Dear colleague,

The order of a finite symmetry group, together with the orders of its centre and its abelian subgroups, restricts the degeneracies that the group can impose on your levels. I derive four such restrictions and then apply them to the icosahedral cage of C$_{60}$.

**Premises and claims**

Let $G$ be a finite group of order $h$ with identity $E$. Its centre $Z$ is the subgroup of elements that commute with all of $G$. For a subgroup $A$ of order $|A|$, the index $[G:A]=h/|A|$ is the number of its left cosets. The conjugacy classes are $C_1=\{E\},C_2,\dots,C_r$, and $C_i$ has $n_i$ elements.

Representations act on finite-dimensional complex vector spaces. Let $D$ be an irreducible one, an irrep, of dimension $d$. Its character $\chi(g)=\operatorname{tr}D(g)$ takes the value $\chi_i$ on $C_i$. If your Hamiltonian commutes with a unitary action of $G$, a level that carries a single irrep is $d$-fold degenerate. Antiunitary operations such as time reversal are not among the elements of $G$. A double group is admitted, with $h$ counting all its elements.

I use the following standard theorems for finite groups over the complex numbers. Every representation is a direct sum of irreps. A matrix that commutes with all matrices of an irrep is a multiple of the unit matrix (Schur's lemma). The irreducible characters are orthonormal under averaging over the group, so that a representation is irreducible if and only if

$$\sum_{g\in G}|\chi(g)|^2=\sum_{i=1}^{r}n_i\chi_i\chi_i^*=h. \tag{1}$$

There are $r$ inequivalent irreps, and their dimensions $d_a$ obey

$$\sum_{a=1}^{r}d_a^2=h. \tag{2}$$

I shall show you that $d$ divides $h$, that it divides $[G:Z]$, that $d^2\le[G:Z]$, and that $d\le[G:A]$ for every abelian subgroup $A$.

**Step 1. Algebraic integers**

An algebraic integer is a complex root of a polynomial with integer coefficients and leading coefficient 1. We need three properties.

First, the algebraic integers are the eigenvalues of square integer matrices. The characteristic polynomial of such a matrix has the required form, and every polynomial of that form is the characteristic polynomial of its companion matrix, whose entries are integers.

Second, sums, products and complex conjugates of algebraic integers are algebraic integers. Let $Pu=\alpha u$ and $Qv=\beta v$ with integer matrices $P,Q$ and nonzero vectors $u,v$. Then $u\otimes v$ is an eigenvector of the integer matrix $P\otimes\mathbb 1+\mathbb 1\otimes Q$ with eigenvalue $\alpha+\beta$, and of $P\otimes Q$ with eigenvalue $\alpha\beta$. The conjugate $\alpha^*$ solves the same real polynomial as $\alpha$.

Third, a rational algebraic integer is an ordinary integer. Let $p/q$, in lowest terms with $q>0$, solve $x^k+a_{k-1}x^{k-1}+\dots+a_0=0$. Multiplication by $q^k$ gives

$$p^k=-q\,(a_{k-1}p^{k-1}+\dots+a_0q^{k-1}).$$

Thus $q$ divides $p^k$. Since $p$ and $q$ share no prime factor, $q=1$.

**Step 2. Characters are algebraic integers**

Because $G$ is finite, each element satisfies $g^s=E$ for some positive integer $s$. Hence $D(g)^s=\mathbb 1$, and each eigenvalue of $D(g)$ solves $x^s-1=0$. The character is the sum of these eigenvalues, so by Step 1 both $\chi_i$ and $\chi_i^*$ are algebraic integers.

**Step 3. Class sums give further algebraic integers**

Form the class sum $K_i=\sum_{g\in C_i}D(g)$. Conjugation by any $D(x)$ permutes its terms, so $K_i$ commutes with the whole irrep. By Schur's lemma $K_i=\omega_i\mathbb 1$, and taking the trace gives

$$\omega_i=\frac{n_i\chi_i}{d}. \tag{3}$$

Fix an element $g\in C_k$, and let $c_{ijk}$ count the pairs $x\in C_i$, $y\in C_j$ with $xy=g$. Conjugation maps these pairs one-to-one onto the pairs for any other element of $C_k$, so the count does not depend on the choice of $g$. Collecting terms in the product of two class sums therefore gives $K_iK_j=\sum_k c_{ijk}K_k$, that is,

$$\sum_{k=1}^{r}c_{ijk}\,\omega_k=\omega_i\,\omega_j. \tag{4}$$

For fixed $i$, you can read (4) as an eigenvalue equation for the integer matrix $(M_i)_{jk}=c_{ijk}$. The vector $(\omega_1,\dots,\omega_r)$ is nonzero because $\omega_1=1$, and its eigenvalue is $\omega_i$. Hence $\omega_i$ is an algebraic integer.

**Step 4. The dimension divides the order**

Divide (1) by $d$ and insert (3):

$$\frac{h}{d}=\sum_{i=1}^{r}\omega_i\chi_i^*. \tag{5}$$

The right side is a sum of products of algebraic integers and is therefore an algebraic integer. The left side is rational. By the third property of Step 1 it is an ordinary integer, so **$d$ divides $h$**.

**Step 5. The dimension divides the index of the centre**

For $z\in Z$, Schur's lemma gives $D(z)=\lambda(z)\mathbb 1$. The representation property gives $\lambda(zz')=\lambda(z)\lambda(z')$, and $|\lambda(z)|=1$ because $\lambda(z)$ is a root of unity by Step 2.

For any positive integer $m$, take the direct product $G^m$ of $m$ copies of $G$, with the representation

$$D_m(g_1,\dots,g_m)=D(g_1)\otimes\dots\otimes D(g_m)$$

of dimension $d^m$. Its character is $\chi(g_1)\cdots\chi(g_m)$. The sum of its squared modulus over $G^m$ factorises into $m$ copies of (1) and equals $h^m$, the order of $G^m$. Thus $D_m$ is irreducible.

Now consider

$$N=\{(z_1,\dots,z_m):\ z_j\in Z,\ z_1z_2\cdots z_m=E\}.$$

This is a subgroup because $Z$ is abelian, and it is normal because its elements commute with all of $G^m$. The first $m-1$ entries are free and fix the last, so $|N|=|Z|^{m-1}$. On $N$ the matrix $D_m$ is the unit matrix times $\lambda(z_1)\cdots\lambda(z_m)=\lambda(E)=1$.

Consequently $D_m$ defines a representation of the quotient group $G^m/N$, of order $h^m/|Z|^{m-1}$. It consists of the same matrices as before and so remains irreducible. Step 4 holds for every finite group, and applied to this quotient it says that

$$\frac{h^m}{|Z|^{m-1}d^m}=|Z|\left(\frac{[G:Z]}{d}\right)^m \tag{6}$$

is an integer for every $m$. Write $[G:Z]/d=p/q$ in lowest terms. Then $q^m$ divides $|Z|$ for every $m$. If $q$ were 2 or more, $q^m$ would exceed $|Z|$ for large $m$, so $q=1$. Hence **$d$ divides $[G:Z]$**.

**Step 6. The centre bounds the square of the dimension**

On the centre, $|\chi(z)|=|\lambda(z)|\,d=d$. Separating these terms in (1) gives

$$h=|Z|\,d^2+\sum_{g\notin Z}|\chi(g)|^2.$$

The last sum is non-negative, so

$$d^2\le[G:Z], \tag{7}$$

with equality if and only if $\chi$ vanishes outside the centre.

**Step 7. Every abelian subgroup bounds the dimension**

An abelian group $A$ is its own centre, so by (7) its irreps are one-dimensional. The restriction of $D$ to an abelian subgroup $A$ is a direct sum of such irreps. There is therefore a nonzero vector $v$ with $D(a)v=\mu(a)v$ for all $a\in A$, where $\mu(a)$ is a number.

Choose one element $t_j$ from each of the $[G:A]$ left cosets, and let $W$ be the span of the vectors $D(t_j)v$. For any $g\in G$ the product $gt_j$ lies in some coset, say $gt_j=t_ka$ with $a\in A$. Then

$$D(g)\,D(t_j)v=D(t_k)D(a)v=\mu(a)\,D(t_k)v.$$

Thus $W$ is a nonzero invariant subspace, and irreducibility makes it the whole space. A space spanned by $[G:A]$ vectors has at most that dimension:

$$d\le[G:A]. \tag{8}$$

**Numerical illustration: the C$_{60}$ cage**

As a model of the cage, take the vertices of a truncated regular icosahedron, and leave spin out. Its rotation group $I$ has 6 fivefold, 10 threefold and 15 twofold axes. Conjugation preserves the rotation angle, and $I$ acts transitively on the vertices, on the faces and on the edges of the icosahedron. The classes are therefore labelled by the angles $\theta=0,\ 2\pi/5,\ 4\pi/5,\ 2\pi/3,\ \pi$. In this order their sizes are 1, 12, 12, 20 and 15, which add to $h=60$.

A central element forms a class by itself, so $Z=\{E\}$ and $[I:Z]=60$. The bound (7) gives $d\le 7.75$, and divisibility removes 7, leaving the candidates 1 to 6.

There are five irreps, one of them trivial, so by (2) the other four squared dimensions add to 59. If the largest dimension were 6, three positive squares would have to add to 23, which no three of $1^2,\dots,4^2$ do. If it were 4 or less, the two highest attainable totals would be 64 and 57, which lie on either side of the required value. The largest dimension is therefore 5. The remaining three squares add to 34, and among $1^2,\dots,5^2$ the single solution is $3^2+3^2+4^2$. The dimensions are **1, 3, 3, 4, 5**.

You can check (5) with the spherical harmonics of degree $l$, which carry a representation of $I$ with character

$$\psi_l(\theta)=1+2\sum_{k=1}^{l}\cos k\theta .$$

Each combination in the table is an integer combination of irreducible characters, and inserting the five angles shows that it satisfies (1). Its squared coefficients thus add to 1, and since it is positive at $\theta=0$, it is itself an irreducible character. Upright letters label the irreps, the $\omega_i$ follow from (3), and $\omega_1=1$ throughout.

| Irrep | $\chi$ | $d$ | $\omega_2$ | $\omega_3$ | $\omega_4$ | $\omega_5$ | $\sum_i\omega_i\chi_i^*$ |
|---|---|---|---|---|---|---|---|
| A | $\psi_0$ | 1 | 12 | 12 | 20 | 15 | 60 |
| T$_1$ | $\psi_1$ | 3 | 6.472 | -2.472 | 0 | -5 | 20 |
| T$_2$ | $\psi_2+\psi_3-\psi_4$ | 3 | -2.472 | 6.472 | 0 | -5 | 20 |
| G | $\psi_4-\psi_2$ | 4 | -3 | -3 | 5 | 0 | 15 |
| H | $\psi_2$ | 5 | 0 | 0 | -4 | 3 | 12 |

The irrational entries are $2\pm2\sqrt5$, the roots of $x^2-4x-16$, so they are algebraic integers as Step 3 requires. In every row the last column is the integer $h/d$.

The rotations about one fivefold axis form an abelian subgroup of order 5 and index 12, and all five dimensions obey (8). Since 5 does not divide 12, the inequality (8) cannot be sharpened to a divisibility statement for arbitrary abelian subgroups.

Adding the inversion gives the full group $I_h$ of the cage, the direct product of $I$ with a group of order 2. Its order is 120 and its centre has order 2. Divisibility of the order and the bound $d^2\le h$ from (2) would admit $d=8$ and $d=10$, but the index of the centre is still 60, so (7) excludes both. By Schur's lemma the inversion acts in each irrep as $\pm\mathbb 1$, so an irrep of $I_h$ stays irreducible on $I$. Any level of the model cage that you assign to a single irrep of $I$ or $I_h$ therefore has degeneracy 1, 3, 4 or 5.

How much does the centre gain over the order alone? The plot compares $d^2$, marked at the divisors of the order of $I_h$, with the two ceilings $h=120$ from (2) and $[I_h:Z]=60$ from (7). You see that $d=8$ and $d=10$ fall between the ceilings and are excluded by the centre, while $d=2$ and $d=6$ lie below both and yet belong to no irrep, so the restrictions are necessary but not sufficient.

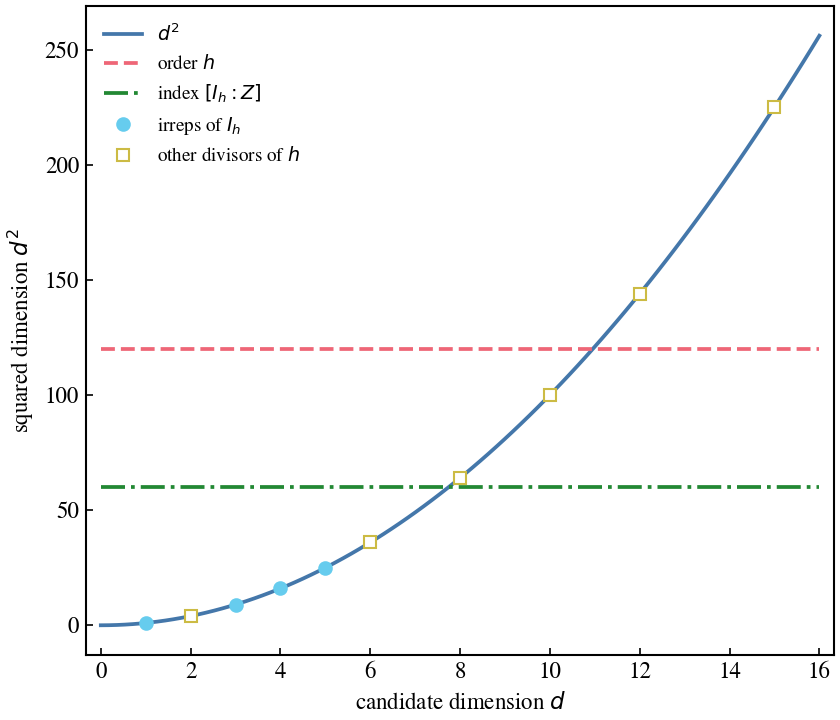

